Two shells and a tail: when a spherical dot first binds an electron

Two amplitudes inside a dot are enough to show how a mass mismatch sets the critical radius for binding. With β = m_in/m_out, the whole threshold problem sits in the matrix

M(β) = [ 2, −1 ; −1, (1+β)/2 ].

Its lower eigenvalue is the smallest barrier height that binds an s state, in units of ħ²/(2 m_in a²), where a is the shell spacing. Below I build this matrix, solve it, and set it beside the continuum statement.

1. Premises and the statement to be reproduced

I take one isotropic electron band with mass m_in for r < R and m_out for r > R. The potential is 0 inside and V0 outside, so energies are counted from the well bottom and a bound state has 0 < E < V0. The kinetic operator is the BenDaniel-Duke form −(ħ²/2) ∇·(1/m)∇. It requires ψ and (1/m) dψ/dr to be continuous at R.

For an s state, ψ = A sin(kr)/r inside and ψ = B exp(−κr)/r outside, with

k = √(2 m_in E)/ħ,  κ = √(2 m_out (V0 − E))/ħ.

The logarithmic derivatives, multiplied by R, are kR cot(kR) − 1 inside and −1 − κR outside. Dividing each by its own mass and equating them gives

kR cot(kR) = 1 − β(1 + κR).  (1)

At the threshold E → V0, so κ → 0 and k → k0 = √(2 m_in V0)/ħ:

k0R cot(k0R) = 1 − β.  (2)

I write x_c for the root of x cot x = 1 − β between 0 and π. The critical radius is then R_c = x_c/k0. For equal masses x_c = π/2 and R_c = πħ/√(8 m V0).

To see that (2) really separates binding from no binding, I look at both sides of (1) as functions of x = kR at fixed k0R. The derivative of x cot x is (sin 2x/2 − x)/sin²x, which is negative, so the left side falls from 1 as x grows from 0 towards π. The right side rises with x, because κ shrinks, and it ends at 1 − β when x = k0R. For k0R < π the two curves therefore cross below x = k0R if and only if k0R cot(k0R) < 1 − β, which means k0R > x_c. For k0R ≥ π the left side runs to −∞ at x = π and a crossing exists as well.

The first bound state is an s state. For angular momentum l > 0 the radial energy contains the extra term ħ²l(l+1)/(2m(r)r²), which is positive. If such a state lies below V0, its radial function used as an s trial function has an even lower energy, so an s state is bound too.

2. The shell model

I put the s wave on shells r_j = ja with j = 1, 2, 3, …, and call the amplitudes ψ_j. The first N shells belong to the dot. My units are

t = ħ²/(2 m_in a²),  ε = E/t,  w = V0/t = (k0a)².

The model is defined by its energy and its norm:

energy/t = Σ_j β_j j(j+1)(ψ_{j+1} − ψ_j)² + w Σ_{j>N} j²ψ_j²,
norm = Σ_j j²ψ_j².

Here β_j = 1 for the bonds j < N and β_j = β for the bonds j ≥ N. The factor j(j+1) stands for r² on the bond. I assign the dot the radius R = (N + 1/2)a, halfway between the last well shell and the first barrier shell.

With u_j = jψ_j the norm becomes Σ u_j², and each bond contributes

β_j [ (j+1)/j · u_j² + j/(j+1) · u_{j+1}² − 2u_j u_{j+1} ].

Inside either material the two diagonal pieces on a shell add up to 2 (dot) or 2β (barrier), so u lives on an ordinary uniform chain. The interface shell N is different. Its diagonal element is

(N−1)/N + β(N+1)/N = 1 + β − (1−β)/N.

The term −(1−β)/N is what the spherical geometry leaves behind when the masses differ. It vanishes for β = 1, and it is the origin of the 1 − β in equation (2).

3. Folding the barrier into one number

In the barrier a decaying solution has u_{j+1} = λu_j with 0 < λ < 1. The chain equation there gives

w − ε = β(1−λ)²/λ.  (3)

So the shells beyond N act on shell N through −βλu_N alone. I collect this with the diagonal element by defining

s = β[1 + N(1−λ)].  (4)

The last row of the dot then reads

[1 − (1−s)/N] u_N − u_{N−1} = ε u_N.

How many shells do I need? With N = 1 there is no bond inside the dot, and the row gives ε = s. At threshold λ = 1, so w = β, which is V0 = ħ²/(2 m_out a²). The inner mass has dropped out. With N = 2 there is one inner bond and both masses enter. Two well shells are therefore the smallest dot in this family that can show the mismatch.

4. Closed solution for two shells

For N = 2 the dot is described by M(s) = [ 2, −1 ; −1, (1+s)/2 ] with s = β(3 − 2λ). Its characteristic equation is

ε² − (5+s)ε/2 + s = 0,

and the lower root is

g(s) = [5 + s − √((s−3)² + 16)]/4.  (5)

At threshold λ = 1, s = β and ε = w. The critical barrier is

w_c = g(β),  k0R_c = (5/2)√g(β).  (6)

Away from threshold, equations (3) and (5) give the bound state in parametric form:

ε = g(β(3−2λ)),  w = g(β(3−2λ)) + β(1−λ)²/λ.  (7)

The function g increases with s, since its derivative is [1 − (s−3)/√((s−3)²+16)]/4 and the fraction is less than 1. As λ goes from 1 down to 0, both terms of w in (7) therefore grow, and w runs from g(β) to infinity. Each w > g(β) belongs to one λ on this branch, and no w ≤ g(β) belongs to any. The other root of the characteristic equation also increases with s and lies above g, so its threshold is higher. This proves the binding criterion for the two-shell dot without any graphical argument.

At w = w_c itself the tail has constant u, hence ψ_j ∝ 1/j, and Σ u_j² diverges. The threshold solution is not a bound state. The continuum does the same: outside, ψ ∝ 1/r and ∫ r²ψ² dr diverges.

5. What the two masses pay for

The threshold can be read as an energy balance. With ψ_j = 2ψ_2/j in the barrier, the tail costs

β Σ_{j≥2} j(j+1)(ψ_{j+1} − ψ_j)² = 4βψ_2² Σ_{j≥2} 1/[j(j+1)] = 2βψ_2².

Measured from the barrier top, the balance at w_c is

2(ψ_2 − ψ_1)² + 2βψ_2² = w_c(ψ_1² + 4ψ_2²).

The first term is bending inside the dot, the second is the tail, and the right side is the potential energy gained. The continuum balance has the same three parts:

∫₀ᴿ r²ψ'² dr + βRψ(R)² = k0² ∫₀ᴿ r²ψ² dr.

At fixed m_in, a heavier barrier mass makes the tail cheaper and lowers the critical radius.

6. Numbers for an oxide-clad dot

I use a model of a silicon nanocrystal in SiO2 with the given barrier V0 = 3.1 eV. The masses are assumed parameters: m_in = 0.3 m_e and m_out = 0.5 m_e, with m_e the free electron mass. The radii and energies below belong to this model.

mass ratio β = 0.600
inner wave number at the barrier top k0 = 4.94 nm⁻¹

Two-shell dot:
w_c = 0.2338
k0R_c = 1.209
R_c = 0.245 nm

Continuum, from equation (2):
x_c = 1.264
R_c = 0.256 nm

The two-shell radius is 95.6 % of the continuum radius.

I can check w_c by hand with the two rows of M(β). The first row gives u_1/u_2 = 1/(2 − w_c) = 0.5662. The second row gives w_c = (1+β)/2 − u_1/u_2 = 0.2338, in agreement with the root.

With m_out set equal to m_in, the continuum radius would be πħ/√(8 m_in V0) = 0.318 nm, a factor 1.24 above the radius with the mismatch. The same larger radius appears if I match u'/m in place of ψ'/m. That rule gives cos(k0R) = 0 at threshold for every β. In the two-shell matrix the corresponding slip is to write 1 in the lower right corner, where (1+β)/2 belongs. The slip is invisible for equal masses, so an equal-mass test would not catch it.

7. Comparison over the mass ratio

Equation (6) and the root of equation (2) can be compared at any β:

β | k0R_c, two shells | k0R_c, continuum
0.2 | 0.7042 | 0.7593
0.600 | 1.209 | 1.264
1 | 1.545 | 1.571
2 | 2.120 | 2.029
5 | 2.939 | 2.570

Both columns rise with β. In the first three rows the two-shell value is below the continuum value, and in the last two it is above.

Three cases can be followed in closed form.

Equal masses, β = 1. Then w_c = (3 − √5)/2 = 2 − 2cos(π/5), so k0R_c = 5 sin(π/10). The continuum has π/2. On the chain, the condition that u be flat from shell 2 to shell 3 is a quarter wave ending halfway between them, at phase (5/2)(π/5) = π/2. The phase at R is thus the same as in the continuum, and the difference in k0R_c comes from the lattice relation k0a = 2 sin(θ/2), with θ the phase advance per shell.

Small β at fixed m_out. Here w_c → 2β/5, so (k0R_c)² → 5β/2. In the continuum x cot x = 1 − x²/3 + …, so x_c² → 3β. Since k0² is proportional to m_in, the inner mass cancels from R_c in both cases. The amplitude becomes uniform inside the dot, and the remaining competition is between the well and the tail.

Large β at fixed m_in. Here w_c → 2 and k0R_c → 5/√2, while the continuum root tends to π. The tail becomes so costly that u is forced to zero at the last well shell, or at R in the continuum.

β varies along the logarithmic axis, and the two curves show k0R_c for the two-shell dot and for the continuum; no other parameter enters. The two-shell curve starts below the continuum curve and crosses it between β = 1 and β = 2. At large β each curve flattens towards its own limit, marked by a horizontal line.

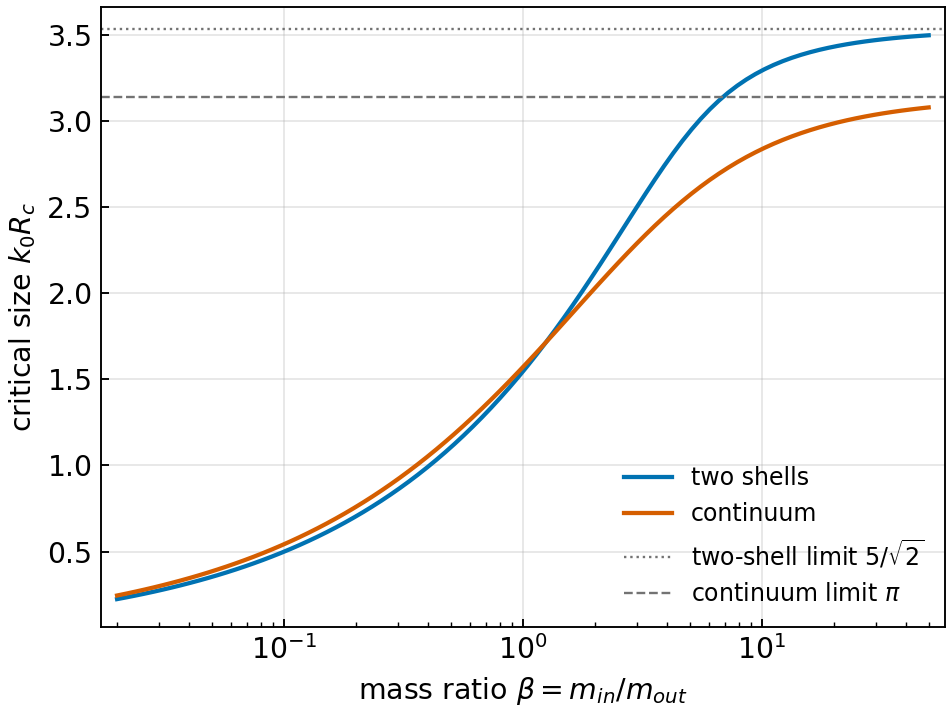

8. From two shells to the general statement

For any N, the solution inside the dot is u_j = sin(jθ) with ε = 2 − 2cos θ. I continue it by one shell as if the dot went on, and subtract that equation from the last row in section 3. What remains is

N[ sin((N+1)θ)/sin(Nθ) − 1 ] = 1 − β[1 + N(1−λ)].  (8)

This is equation (1) term by term. For N = 2 it is equivalent to the characteristic equation of M(s).

Now I let N → ∞ at fixed R and E. From ε = (ka)² it follows that Nθ → kR. From (3) and βκ² = 2m_in(V0 − E)/ħ² it follows that (1−λ)²/λ = (κa)², so N(1−λ) → κR. The left side of (8) becomes the derivative of sin at kR, times kR, divided by sin(kR), which is kR cot(kR). Equation (8) turns into equation (1), and its threshold λ = 1 turns into equation (2).

To follow the approach in numbers, I also take a dot of given radius 0.4 nm, which exceeds both critical radii of section 6. For each N the spacing is a = R/(N + 1/2), and E comes from (8) together with (3).

N | k0R_c | E at R = 0.4 nm, in eV
2 | 1.209 | 2.110
10 | 1.253 | 2.375
100 | 1.263 | 2.422
1000 | 1.264 | 2.426
continuum | 1.264 | 2.426

For the two-shell dot at this radius the tail factor is λ = 0.566. Inserting it in (7) returns ε = 0.4253. Diagonalising the chain directly, with the barrier cut off after 60 shells in total, gives ε = 0.4253 for the lowest state. The binding energy V0 − E is 0.990 eV with two shells and 0.674 eV in the continuum.

9. What I keep from this

The two-shell dot has the binding threshold w_c = g(β), a proof that one s state appears when w passes it, and the same split into inner bending, tail cost and well gain as the continuum. Its matching condition is (8) with N = 2. The continuum condition is (8) with N → ∞. At threshold the mass mismatch enters both through the combination 1 − β, which comes from differentiating 1/r in ψ = u/r on the two sides of the interface.

The result rests on the premises of section 1: one isotropic band, constant masses on each side, a sharp spherical interface and a constant barrier V0. Under them the dot binds for R > R_c = x_c ħ/√(2 m_in V0), with x_c cot x_c = 1 − m_in/m_out and 0 < x_c < π.